# Nuclear shares in the enantiomer splitting of a model CHFClBr

## Operator and symmetries

I want to divide the energy difference between the enantiomers of a model CHFClBr among its nuclei, and to infer the molecular coupling that multiplies each nuclear matrix element. I use atomic units ($c=1/\alpha$, $a_0=1$) and the Dirac representation, in which $\beta=\mathrm{diag}(1,-1)$ in $2\times2$ blocks and $\gamma_5$ exchanges the upper and lower spinors. A nucleus with charge $Z$, neutron number $N$ and mass number $A$ acts on an electron through

$$H_W=\frac{G_F}{2\sqrt2}\,Q_W\,\gamma_5\,\rho(r),\qquad \int\rho\,d^3r=1,$$

which fixes my sign convention. The density $\rho$ is real and spherical, and I assume the weak charge $Q_W=-N$.

Parity is $\beta$ times spatial inversion, and $\beta\gamma_5\beta=-\gamma_5$, so $H_W$ is P-odd. Time reversal is $-i\,\mathrm{diag}(\sigma_y,\sigma_y)$ times complex conjugation and commutes with $\gamma_5$, so $H_W$ is T-even. Being a rotational scalar of odd parity, $H_W$ connects $s_{1/2}$ with $p_{1/2}$ of the same projection $m$.

## The Z-cubed law

I write the states as $\psi=r^{-1}(g\,\Omega_{\kappa m},\ if\,\Omega_{-\kappa m})$ with real $g,f$ and spherical spinors obeying $\Omega_{-\kappa m}=-\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa m}$. Here $\kappa=-1$ for $s_{1/2}$ and $\kappa=+1$ for $p_{1/2}$. Near the nucleus I take the point potential $-Z/r$, with $Z\alpha<1$, and drop the binding energy against it. With primes for $d/dr$, the radial Dirac equations become

$$g'+\frac{\kappa}{r}g=\Big(\frac2\alpha+\frac{Z\alpha}{r}\Big)f,\qquad f'-\frac{\kappa}{r}f=-\frac{Z\alpha}{r}\,g.$$

For $J=J_{2\gamma}(\sqrt{8Zr})$ and $\gamma=\sqrt{1-Z^2\alpha^2}$, Bessel's equation reads $(r\,d/dr)^2J=(\gamma^2-2Zr)J$, so the regular solution is

$$g=C(\kappa J-rJ'),\qquad f=CZ\alpha J.$$

At $8Zr\gg1$, $g$ oscillates with amplitude $|C|\sqrt{2Z/\pi p}$, where $p=\sqrt{2Z/r}$. I match this to a WKB valence wave of amplitude $\sqrt{2/\pi\nu^3p}$, assuming one parameter $\nu$ for both states and all $Z$. With a choice of signs, $C=\kappa/\sqrt{Z\nu^3}$. The terms in $J'$ cancel in $g_sf_p-f_sg_p=2\alpha J^2/\nu^3$, and the matrix element is imaginary:

$$\langle s_{1/2}|H_W|p_{1/2}\rangle=\frac{iG_FQ_W}{2\sqrt2}\int\rho\,(g_sf_p-f_sg_p)\,dr\equiv iW.$$

I put the weak charge on a shell, $\rho=\delta(r-r_N)/4\pi r_N^2$. For $2Zr_N\ll1$ I keep the leading power $J=(2Zr_N)^\gamma/\Gamma(2\gamma+1)$ and obtain

$$W=\frac{G_F\alpha}{4\sqrt2\,\pi\nu^3}\,Z^2Q_WR,\qquad R=\frac{4}{\Gamma(2\gamma+1)^2}\Big(\frac{a_0}{2Zr_N}\Big)^{2-2\gamma}.\tag{1}$$

At fixed $N/Z$ this is the law $W\propto Z^3R$, with $R\to1$ as $Z\alpha\to0$.

My assumed model values are $G_F$ = 2.2 × 10⁻¹⁴ atomic units, $\nu$ = 1.5, and $r_N=r_0A^{1/3}$ with $r_0$ = 1.2 fm. Quoting energies as frequencies $E/h$ from here on, I get:

| Nucleus | $Z$ | $A$ | $\gamma$ | $R$ | $W$ (Hz) |
|---|---|---|---|---|---|
| Cl | 17 | 35 | 0.9923 | 1.128 | −103.4 |
| Br | 35 | 79 | 0.9668 | 1.571 | −1491 |

## From matrix element to splitting

My molecule has one doubly occupied orbital $a$ and one empty orbital $b$, higher by $\varepsilon$. Both are real, with $s$ coefficients $a_{0X},b_{0X}$ and $p$ coefficient vectors $\mathbf a_X,\mathbf b_X$ on atom $X$. I retain the one-centre elements of $H_W$ and of a spin-orbit coupling $\zeta_X\,\mathbf l\cdot\boldsymbol\sigma/2$.

Since $|p_{1/2}\rangle=-3^{-1/2}\sum_j\sigma_j|p_j\rangle$ acting on a Pauli spinor, each atom contributes $H_W=-(iW_X/\sqrt3)\sum_j\sigma_j(|s\rangle\langle p_j|-|p_j\rangle\langle s|)$. Together with $\langle p_i|l_k|p_j\rangle=-i\epsilon_{kij}$ this gives

$$\langle a|H_W|b\rangle=-\frac{i}{\sqrt3}\sum_XW_X\,\boldsymbol\sigma\cdot\mathbf u_X,\qquad \langle b|H_{so}|a\rangle=-\frac i2\sum_Y\zeta_Y\,\boldsymbol\sigma\cdot\mathbf v_Y,$$

where $\mathbf u_X=a_{0X}\mathbf b_X-b_{0X}\mathbf a_X$ and $\mathbf v_Y=\mathbf b_Y\times\mathbf a_Y$. Both vectors vanish for $b=a$, so there is no first-order shift. For $|W_X|,|\zeta_Y|\ll\varepsilon$, the second-order term linear in $W$ is

$$E_{PV}=-\frac2\varepsilon\,\mathrm{Re}\,\mathrm{Tr}_{\rm spin}\big[\langle a|H_W|b\rangle\langle b|H_{so}|a\rangle\big]=\frac{2}{\sqrt3\,\varepsilon}\sum_{X,Y}W_X\zeta_Y\,\mathbf u_X\cdot\mathbf v_Y.$$

Inversion reverses $\mathbf u$ and preserves $\mathbf v$, so the mirror image has $-E_{PV}$. The terms $X=Y$ vanish because $\mathbf u_X$ is a combination of $\mathbf a_X$ and $\mathbf b_X$, both perpendicular to $\mathbf v_X$. The energy of one enantiomer minus that of its mirror image is therefore

$$\Delta E=\sum_Xk_XW_X,\qquad k_X=\frac{4}{\sqrt3\,\varepsilon}\sum_{Y\ne X}\zeta_Y\,\mathbf u_X\cdot\mathbf v_Y.\tag{2}$$

## Data

The following values are made up for the exercise and rounded like the output of a calculation on four isotopologues at one fixed geometry. I assign each an independent standard error $s$ = 0.02 mHz, rounding included.

| Datum | $A$ of Cl | $A$ of Br | $\Delta E$ (mHz) |
|---|---|---|---|
| $y_1$ | 35 | 79 | 31.01 |
| $y_2$ | 37 | 79 | 28.56 |
| $y_3$ | 35 | 81 | 33.23 |
| $y_4$ | 37 | 81 | 30.81 |

I take the $k_X$ to be the same in all four. My unknowns are the shares $E_X=k_XW_X$ of the lighter Cl and Br isotopes and the joint share $E_L$ of C, H and F.

## Inversion

By (1), two extra neutrons change $W_X$ by the fraction

$$\eta_X=\frac{N+2}{N}\Big(\frac{A+2}{A}\Big)^{(2\gamma-2)/3}-1,$$

which is 0.1108 for Cl and 0.04488 for Br. With $t_X=0$ for the lighter isotope and $t_X=1$ for the heavier, (2) becomes

$$y=E_L+E_{\rm Cl}(1+\eta_{\rm Cl}t_{\rm Cl})+E_{\rm Br}(1+\eta_{\rm Br}t_{\rm Br}).$$

I form four mutually orthogonal combinations of the data:

$$\bar y=\tfrac14(y_1+y_2+y_3+y_4),\qquad q=\tfrac12(y_1-y_2-y_3+y_4),$$

$$d_{\rm Cl}=\tfrac12(y_2-y_1+y_4-y_3),\qquad d_{\rm Br}=\tfrac12(y_3-y_1+y_4-y_2).$$

They are uncorrelated, with variance $s^2/4$ for $\bar y$ and $s^2$ for the others. The model requires $q=0$ whatever the parameters, so least squares sets the remaining three equal to their model values:

$$E_X=\frac{d_X}{\eta_X},\qquad k_X=\frac{d_X}{\eta_XW_X},\qquad E_L=\bar y-\lambda_{\rm Cl}d_{\rm Cl}-\lambda_{\rm Br}d_{\rm Br},$$

with $\lambda_X=1/\eta_X+1/2$. The data give $\bar y$ = 30.90 mHz, $d_{\rm Cl}$ = -2.435 mHz and $d_{\rm Br}$ = 2.235 mHz. The residual is $\chi^2=q^2/s^2$ = 0.56 for one degree of freedom, so the two isotope shifts are additive within one standard error.

## How the errors carry through

The estimates are linear in uncorrelated quantities, so their standard errors are

$$\delta E_X=\frac{s}{\eta_X},\qquad \frac{\delta k_X}{|k_X|}=\frac{s}{|d_X|},\qquad \delta E_L=s\sqrt{\tfrac14+\lambda_{\rm Cl}^2+\lambda_{\rm Br}^2}.$$

| Model parameter | Estimate | Standard error |
|---|---|---|
| $E_{\rm Cl}$ (mHz) | -21.98 | 0.18 |
| $E_{\rm Br}$ (mHz) | 49.80 | 0.45 |
| $E_L$ (mHz) | 3.18 | 0.49 |
| $k_{\rm Cl}$ | 2.13 × 10⁻⁴ | 1.7 × 10⁻⁶ |
| $k_{\rm Br}$ | −3.34 × 10⁻⁵ | 3.0 × 10⁻⁷ |

The data error is amplified by $1/\eta_{\rm Br}$ = 22.3 in the bromine share. The two halogen shares are uncorrelated, but $d_{\rm Br}$ enters both $E_{\rm Br}$ and $E_L$, giving them the correlation coefficient $-\lambda_{\rm Br}s/\delta E_L$ = −0.92. An offset common to all four data cancels in $d_X$ and goes wholly into $E_L$.

The assumed $G_F$, $\nu$ and $r_0$ cancel in $\eta_X$ and so leave the shares unchanged. They rescale the couplings as $k_X\propto\nu^3r_0^{2-2\gamma}/G_F$; doubling $r_0$ multiplies $k_{\rm Br}$ by 1.047.

Setting $R=1$ would replace $\eta_{\rm Br}$ by $2/N$ and lower $E_{\rm Br}$ by 0.63 mHz, more than its standard error. It would also multiply $k_{\rm Br}$ by 1.55.

Equation (1) gives $W_{\rm Br}/W_{\rm Cl}$ = 14.4, the product of 8.73 from $Z^3$, 1.19 from $N/Z$ and 1.39 from $R$. The inferred couplings have the ratio $k_{\rm Cl}/k_{\rm Br}$ = −6.37 ± 0.08, where I have added the relative errors in quadrature. The two ratios combine to $E_{\rm Br}/E_{\rm Cl}$ = −2.27, so in this model chlorine cancels 44 percent of the bromine share, although its matrix element is 6.9 percent of bromine's.

The three factors in $W_{\rm Br}/W_{\rm Cl}$ can be seen when I plot $|W|$ from (1) against $Z$, with the assumed $G_F$, $\nu$ and $r_0$ and with $N/Z$ held at 1.06 or 1.26, the values of the lighter Cl and Br isotopes (points). On logarithmic axes the $Z^3$ law with $R=1$ is a straight line and supplies most of the rise from chlorine to bromine. The neutron excess gives the small offset between the two full curves, while $R$ bends them upward, lifting $|W|$ above the line by a factor of 1.57 at bromine.

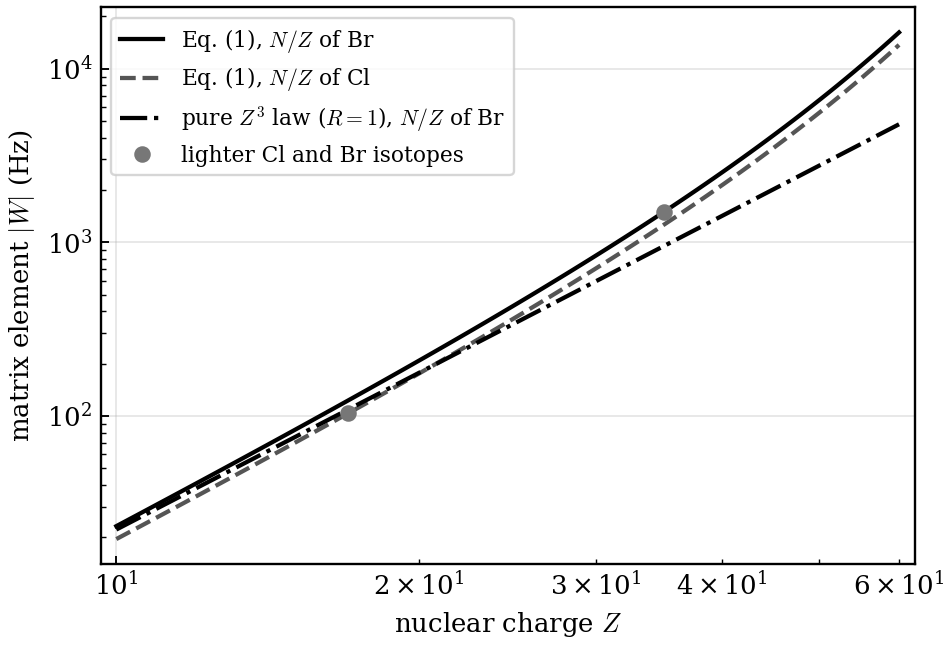

